# Takahashi's nearest-neighbour gas

**1. The system and the premises.** Particles of mass $m$ lie on a line at $0=x_0<x_1<\dots<x_N$. Particle 0 is held fixed and serves as a wall. The gaps are $r_i=x_i-x_{i-1}$, and their sum is the length $L=x_N$. Three premises are used.

- **(P1)** Classical equilibrium statistical mechanics holds at a temperature $T>0$. We write $\beta=1/kT$, with $k$ the Boltzmann constant.
- **(P2)** The energy is the kinetic energy of the mobile particles plus $\sum_{i=1}^N u(r_i)$. The function $u$ is the same for every gap and depends on neither temperature nor density.
- **(P3)** There is a core diameter $\sigma\ge0$ such that $u=+\infty$ for $r\le\sigma$, while $u$ is finite and continuous for $r>\sigma$. Further, $u\ge-\varepsilon$ for some finite $\varepsilon\ge0$, and $u\to0$ as $r\to\infty$.

Attraction of any finite depth is allowed. For the Boltzmann factor of one gap, $w(r)=e^{-\beta u(r)}$, (P3) gives

$$0\le w\le e^{\beta\varepsilon},\qquad w>0\ \text{ for } r>\sigma,\qquad w\to1\ \text{ as } r\to\infty. \tag{1}$$

In one dimension the pressure $p$ is a force, so $s=p/kT$ is an inverse length. The density $\rho$ is a number per length. Derivatives with respect to $s$, $p$ or $\rho$ are taken at fixed $T$.

**2. What "nearest neighbour" means.** The term refers to the order of the particles along the line, whatever their distance. Suppose a potential acts between all pairs, has a core $\sigma>0$ and vanishes for $r\ge2\sigma$. Second neighbours are then separated by two gaps, hence by more than $2\sigma$, and (P2) follows. For a potential of longer range, (P2) is a separate premise that defines the model.

**3. Where the factorial goes.** Each momentum $q$ contributes a Gaussian integral,

$$\frac1h\int_{-\infty}^{\infty}e^{-\frac12\beta q^2/m}\,dq=\frac1\Lambda,\qquad \Lambda=\frac{h}{\sqrt{2\pi mkT}},$$

where $h$ is the Planck constant. Clamp particle $N$ at $L$, which leaves $N-1$ identical mobile particles. Their configuration integral carries the factor $1/(N-1)!$ and splits into $(N-1)!$ orderings of equal weight. The two factors cancel, and one ordered integral remains.

The map from ordered positions to gaps is triangular with unit diagonal, so its Jacobian is 1. The canonical partition function is therefore

$$Z_N(L)=\frac{Q_N(L)}{\Lambda^{N-1}},\qquad Q_N(L)=\int_0^\infty\!\cdots\!\int_0^\infty\delta\Big(L-\sum_{i=1}^N r_i\Big)\prod_{i=1}^N w(r_i)\,dr_i. \tag{2}$$

The Boltzmann weight is already a product over gaps. What still couples the gaps is the delta function that fixes their sum.

**4. Why the pressure is fixed instead of the length.** Release particle $N$ and push it towards the wall with a constant force $p$. This adds $pL$ to the energy. It also adds one momentum integral and one position integral, which together supply the measure $dL/\Lambda$ and keep the partition function dimensionless. The integral over $L$ removes the delta function and turns $e^{-sL}$ into $\prod_i e^{-sr_i}$:

$$\Delta_N=\int_0^\infty\frac{dL}{\Lambda}\,e^{-sL}Z_N(L)=\left[\frac{\Omega(s)}{\Lambda}\right]^N,\qquad \Omega(s)=\int_0^\infty e^{-u(r)/kT-sr}\,dr. \tag{3}$$

The function $\Omega$ is a length and depends on $T$ as well as on $s$. Since the whole weight factorises, the gaps are independent random variables at fixed pressure, each with the probability density

$$g(r)=\frac{w(r)\,e^{-sr}}{\Omega(s)}. \tag{4}$$

Angle brackets will denote averages over $g$.

For $s>0$, (1) gives $0<\Omega\le e^{\beta\varepsilon}/s$. For $s\le0$ the integral diverges, because $w\to1$. The chain thus has no equilibrium length without a compressing force, however deep the well, and we take $p>0$ from here on.

**5. The chemical potential needs no large-$N$ limit.** The Gibbs energy is $G_N=-kT\ln\Delta_N$, which by (3) is proportional to $N$. The cost of adding a particle, $G_{N+1}-G_N$, and the Gibbs energy per particle are then the same quantity:

$$\mu(T,p)=kT\ln\frac{\Lambda}{\Omega(s)}. \tag{5}$$

The length $\Lambda$ adds to $\mu$ a function of temperature alone. It drops out of every derivative with respect to pressure.

**6. Why one may differentiate under the integral.** Let $s$ be complex with $\operatorname{Re}s\ge s_0>0$. By (1), for every integer $n\ge0$,

$$\left|r^n w(r)\,e^{-sr}\right|\le e^{\beta\varepsilon}\,r^n e^{-s_0r}.$$

The right side is independent of $s$ and has the finite integral $e^{\beta\varepsilon}n!/s_0^{\,n+1}$. An integral of holomorphic functions with such an integrable bound is holomorphic and may be differentiated under the integral sign. As $s_0$ is arbitrary, $\Omega$ is holomorphic in the half-plane $\operatorname{Re}s>0$. For real $s>0$,

$$\frac{\partial^n\Omega}{\partial s^n}=(-1)^n\,\Omega\,\langle r^n\rangle, \tag{6}$$

and every moment of the gap is finite.

The argument extends to complex $\beta$ with positive real part, since $|e^{-\beta u}|\le e^{\varepsilon\operatorname{Re}\beta}$ for $r>\sigma$. Thus $\Omega$ is holomorphic in $\beta$ and $s$ jointly.

**7. The equation of state is a mean gap.** Write $a=\langle r\rangle$. The mean length is $Na$, and we define the density at fixed pressure by $\rho=N/\langle L\rangle$. Equation (6) with $n=1$ gives

$$\frac1\rho=a=-\frac{\partial\ln\Omega}{\partial s}. \tag{7}$$

Because $\partial/\partial p=\beta\,\partial/\partial s$, differentiating (5) gives $\partial\mu/\partial p=1/\rho$, which is the Gibbs–Duhem relation at fixed temperature. Equation (7) expresses density as a function of pressure. Comments 8 and 9 show that it can be inverted.

**8. The compressibility is a gap variance.** A second derivative, with (6) for $n=2$, gives

$$\frac{\partial^2\ln\Omega}{\partial s^2}=\langle r^2\rangle-\langle r\rangle^2\equiv v,\qquad\text{so}\qquad\frac{\partial a}{\partial s}=-v. \tag{8}$$

The isothermal compressibility is defined as $\kappa_T=-a^{-1}\,\partial a/\partial p$ and is an inverse force. With $\rho=1/a$ it follows that

$$\kappa_T=\frac{v}{a\,kT},\qquad \rho kT\kappa_T=\frac{v}{a^2},\qquad \frac{\partial p}{\partial\rho}=kT\,\frac{a^2}{v}. \tag{9}$$

The compressibility, in units of the ideal-gas value $1/\rho kT$, is the squared relative width of the gap distribution.

Two separate facts about $v$ are needed. It is finite, by comment 6, so the isotherm $p(\rho)$ has no horizontal tangent. It is positive, because zero variance would put all the probability at one value of $r$, whereas (4) is a density that is positive for every $r>\sigma$. So the isotherm has no vertical tangent either:

$$0<\frac{\partial p}{\partial\rho}<\infty. \tag{10}$$

**9. Every density below close packing is reached.** By (8), $a$ decreases strictly with $s$. Its range is settled by the two ends.

For small $s$, substitute $t=sr$:

$$s\,\Omega=\int_0^\infty w(t/s)\,e^{-t}\,dt,\qquad s^2\,\Omega\,a=\int_0^\infty t\,w(t/s)\,e^{-t}\,dt.$$

By (1) and dominated convergence, both integrals tend to 1 as $s\to0$. Hence $sa\to1$. This is the ideal-gas law $p/\rho kT\to1$, and it shows that $a\to\infty$.

For large $s$, fix a length $\eta>0$ and put $r_0=\sigma+2\eta$. Gaps shorter than $r_0$ contribute at most $r_0$ to $a$. For the longer gaps, bound $w$ from above by (1), and bound $\Omega$ from below by the part of its integral between $\sigma$ and $\sigma+\eta$:

$$\int_{r_0}^\infty r\,g(r)\,dr\le\frac{e^{\beta\varepsilon}\,e^{-sr_0}\left(r_0/s+1/s^2\right)}{e^{-s(\sigma+\eta)}\int_\sigma^{\sigma+\eta}w\,dr}.$$

The right side contains the factor $e^{-s\eta}$ and tends to zero as $s\to\infty$. Since $a>\sigma$ and $\eta$ is arbitrary, $a\to\sigma$.

Each density in $0<\rho<1/\sigma$ therefore belongs to one and only one positive pressure. For $\sigma=0$ the range is that of all positive densities.

**10. Fixing the length gives the same isotherm.** The positivity of a variance at fixed pressure does not by itself say what the system does at fixed length. To connect the two, let $g_N(L)$ be the probability density of the sum of $N$ independent gaps drawn from (4). Comparison with (2) gives, for any $s>0$,

$$g_N(L)=\frac{e^{-sL}\,Q_N(L)}{\Omega(s)^N}. \tag{11}$$

Given $L/N>\sigma$, comment 9 lets us choose $s$ so that $a(s)=L/N$. Then $L$ is the mean of the sum. The local central limit theorem applies to independent, identically distributed variables with a bounded density and a finite, positive variance. Here $g\le e^{\beta\varepsilon}/\Omega$ and $0<v<\infty$, so the theorem gives

$$\sqrt{2\pi Nv}\;g_N(Na)\to1\qquad(N\to\infty).$$

Solve (11) for $Q_N$ and insert it in the Helmholtz energy $F_N=-kT\ln Z_N$:

$$F_N=N(\mu-pa)+kT\ln\frac{\sqrt{2\pi Nv}}{\Lambda}+o(1), \tag{12}$$

where $o(1)$ vanishes as $N\to\infty$ at fixed $a$ and $T$. The logarithm grows more slowly than $N$, so the free energy per particle tends to

$$f(a)=kT\left[\ln\Lambda-\ln\Omega(s)-sa\right],\qquad s=s(a).$$

When $f$ is differentiated, the terms in $ds/da$ are multiplied by $\partial\ln\Omega/\partial s+a$, which vanishes by (7). What remains is

$$-\frac{\partial f}{\partial a}=p,\qquad\frac{\partial^2f}{\partial a^2}=\frac{kT}{v}>0. \tag{13}$$

In the thermodynamic limit the pressure at fixed length is thus the $p$ of equation (7). The free energy is strictly convex, so no two distinct densities share a common tangent.

**11. A check in closed form.** For hard rods, $u=0$ when $r>\sigma$. Then $\Omega=e^{-s\sigma}/s$, and (7) and (8) give $a=\sigma+1/s$ and $v=1/s^2$. Therefore

$$p=\frac{\rho kT}{1-\rho\sigma},\qquad\rho kT\kappa_T=(1-\rho\sigma)^2.$$

At fixed length, (2) is the volume of a simplex, $Q_N=(L-N\sigma)^{N-1}/(N-1)!$. The pressure $kT\,\partial\ln Q_N/\partial L=(N-1)kT/(L-N\sigma)$ tends to the same expression as $N\to\infty$ with $L/N=a$. Stirling's formula applied to $(N-1)!$ reproduces (12), including its logarithm.

**12. Why there is no phase transition.** We define a phase transition as a point at which the free energy per particle, in the limit $N\to\infty$, fails to be analytic. By comment 6, $\Omega$ is holomorphic. It is positive at every real $\beta>0$, $s>0$, so by continuity each such point has a complex neighbourhood free of zeros, in which $\ln\Omega$ is holomorphic.

This neighbourhood is the same for every $N$, because the zeros of $\Delta_N$ in (3) are those of $\Omega$. Increasing $N$ raises their multiplicity and does not move them towards the real axis.

It follows that $\mu(T,p)$ is real analytic for all $T>0$ and $p>0$. So are its derivatives, among them the mean gap and the entropy per particle, which excludes both a jump in density and a latent heat. Since $\partial a/\partial s=-v\ne0$, the analytic implicit function theorem carries the analyticity over to $p(T,\rho)$ and to $f$.

**Result.** Under (P1)–(P3), for $T>0$ and $0<\rho<1/\sigma$, the chemical potential, density and compressibility are given by (5), (7) and (9). Every isotherm is analytic and strictly increasing, and there is no phase transition.

**13. What simplifies for inverse-square repulsion.** Take $u=A/r^2$ with $A>0$, which satisfies (P3) with $\sigma=0$ and $\varepsilon=0$. Let $b$ be the gap at which $u=kT$, and define

$$b=\sqrt{\frac{A}{kT}},\qquad z=sb,\qquad I_n(z)=\int_0^\infty\xi^n\,e^{-1/\xi^2-z\xi}\,d\xi.$$

The substitution $r=b\xi$ in (3) and (6) gives

$$\Omega=bI_0,\qquad\frac ab=\frac{I_1}{I_0},\qquad\frac{v}{b^2}=\frac{I_2}{I_0}-\left(\frac{I_1}{I_0}\right)^2. \tag{14}$$

The middle equation fixes $z$ from $a/b$. Both $p/\rho kT=za/b$ and $v/a^2$ are therefore functions of the single ratio $a/b$.

The function $r^nw\,e^{-sr}$ vanishes at $r\to0$ and at $r\to\infty$, so its derivative integrates to zero. The cases $n=0$ and $n=1$ give

$$p=2\left\langle\frac{A}{r^3}\right\rangle,\qquad pa=kT+2\left\langle\frac{A}{r^2}\right\rangle. \tag{15}$$

The first relation says that the mean repulsion across each gap balances the applied force. The second is the virial equation. As $r^{-2}$ is strictly convex and $v>0$, Jensen's inequality gives $\langle r^{-2}\rangle>a^{-2}$, and so

$$\frac{p}{\rho kT}>1+\frac{2b^2}{a^2}. \tag{16}$$

The pressure exceeds the sum of the ideal-gas pressure $kT/a$ and the force $-u'(a)$ of an evenly spaced chain at rest.

**14. How steps become particles.** A vicinal surface is a staircase of terraces separated by steps. We model the steps as straight, rigid, parallel lines of length $\ell$ that cannot cross and whose positions vary continuously. Each step then has one coordinate, the gaps are the terrace widths, and $p$ is the force conjugate to the total width of the staircase. The steps are labelled by their order, so the ordered integral (2) applies directly. The length that takes the place of $\Lambda$, and the energy of an isolated step, shift $\mu$ by a function of temperature and leave the isotherm unchanged.

The substrate is modelled as an isotropic elastic half-space in plane strain, with shear modulus $G_{\mathrm V}$ and Poisson ratio $\nu$. By Flamant's solution, a line force of strength $\phi$ per unit length, lying in the surface and directed across the line, displaces the surface in that direction by $\phi\,\Gamma(x)$ at distance $x$, where

$$\Gamma(x)=-K\ln|x|+\text{const},\qquad K=\frac{1-\nu}{\pi G_{\mathrm V}}.$$

Each step is represented by two such forces, $+\phi$ and $-\phi$, a distance $\lambda$ apart. The dipole strength $D=\phi\lambda$ and the length $\ell$ are assumed parameters of the model.

In linear elasticity, the interaction energy of two fixed sets of forces is minus the work of one set along the displacements caused by the other. For two equal dipoles a distance $r$ apart, the four pairs of forces give, per unit length,

$$-\phi^2\left[2\Gamma(r)-\Gamma(r+\lambda)-\Gamma(r-\lambda)\right]\;\longrightarrow\;D^2\,\Gamma''(r)=\frac{KD^2}{r^2}$$

as $\lambda\to0$ at fixed $D$. The interaction is repulsive. We keep it between adjacent steps alone, which is premise (P2), and obtain the potential of comment 13 with

$$A=KD^2\ell. \tag{17}$$

**15. Numerical illustration: a model of vicinal copper.** The compiled room-temperature elastic constants of Cu, listed by Blaschke, are $C_{11}$ = 168.3 GPa, $C_{12}$ = 121.2 GPa and $C_{44}$ = 75.7 GPa. We define the isotropic substrate of the model by the Voigt averages,

$$B_{\mathrm V}=\frac{C_{11}+2C_{12}}{3},\qquad G_{\mathrm V}=\frac{C_{11}-C_{12}+3C_{44}}{5},\qquad\nu=\frac{3B_{\mathrm V}-2G_{\mathrm V}}{6B_{\mathrm V}+2G_{\mathrm V}}.$$

They give a bulk modulus $B_{\mathrm V}$ = 137 GPa, a shear modulus $G_{\mathrm V}$ = 54.8 GPa and $\nu$ = 0.323.

Take $T$ = 300 K, an assumed dipole strength $D$ = 1 eV/nm and an assumed step length $\ell$ = 100 nm. The results below rest on these assumptions and belong to the model. Equation (17) gives $A$ = 62.9 meV nm², so that $b$ = 1.56 nm.

For each mean terrace width $a$, the middle equation of (14) has one root $z$, by comment 9. The pressure is $p=zkT/b$, and the last equation of (14) supplies the variance.

| $a$ (nm) | $z$ | $p$ (meV/nm) | $p/\rho kT$ | $1+2b^2/a^2$ | $\rho kT\kappa_T=v/a^2$ |
|---|---|---|---|---|---|
| 8 | 0.262 | 4.35 | 1.35 | 1.08 | 0.582 |
| 4 | 0.687 | 11.4 | 1.76 | 1.30 | 0.372 |
| 2 | 2.27 | 37.6 | 2.91 | 2.22 | 0.176 |
| 1 | 10.5 | 174 | 6.74 | 5.87 | 0.0600 |

Down the table the step density increases and the pressure rises, as (10) requires. Every row obeys the bound (16). The relative variance is below the ideal-gas value 1 in each row and falls as the steps are crowded together.

The plot below shows $p/\rho kT$ from (14) against the mean terrace width, together with the bound (16) and the rows of the table, at $T$ = 300 K and $b$ = 1.56 nm. For wide terraces the ratio falls towards the ideal-gas value 1, more slowly than the bound does. Once $a$ is comparable to $b$ or smaller, the repulsion supplies most of the pressure, and the exact curve climbs steeply with the bound while staying above it.

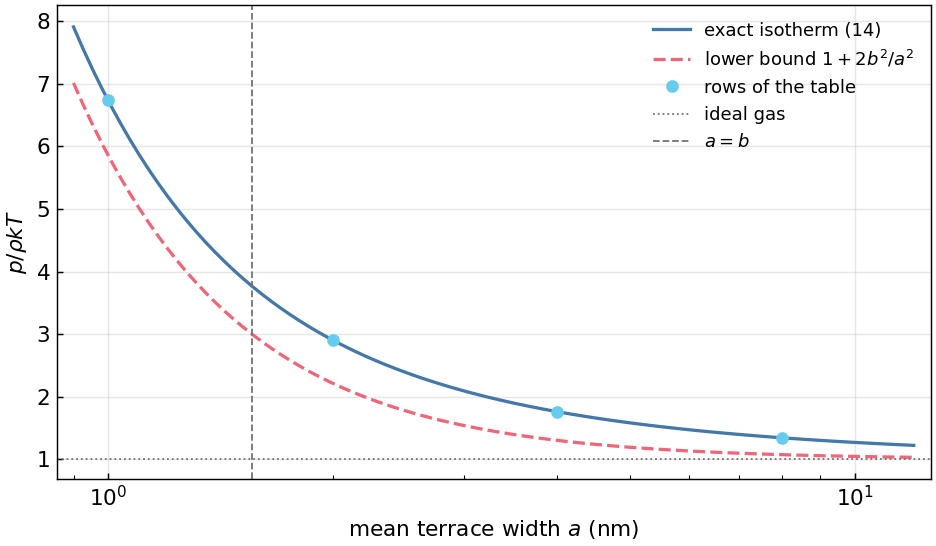

At $a$ = 2 nm the terrace widths have the standard deviation $\sqrt v$ = 0.840 nm. Equation (5) gives $\mu-kT\ln(\Lambda/b)=-kT\ln I_0$ = 83.0 meV, and (9) gives $\kappa_T$ = 0.01365 nm/meV. The slope of the isotherm provides a check that does not use the variance: raising and lowering $a$ by the fraction 0.001, solving for the two pressures and forming the central difference yields $-a^{-1}\partial a/\partial p$ = 0.01365 nm/meV.

The mean and the variance of the terrace widths thus fix the compressibility of the model staircase at a given temperature. By (13), this staircase does not separate into coexisting regions of closely and widely spaced steps at any mean terrace width or any $T>0$.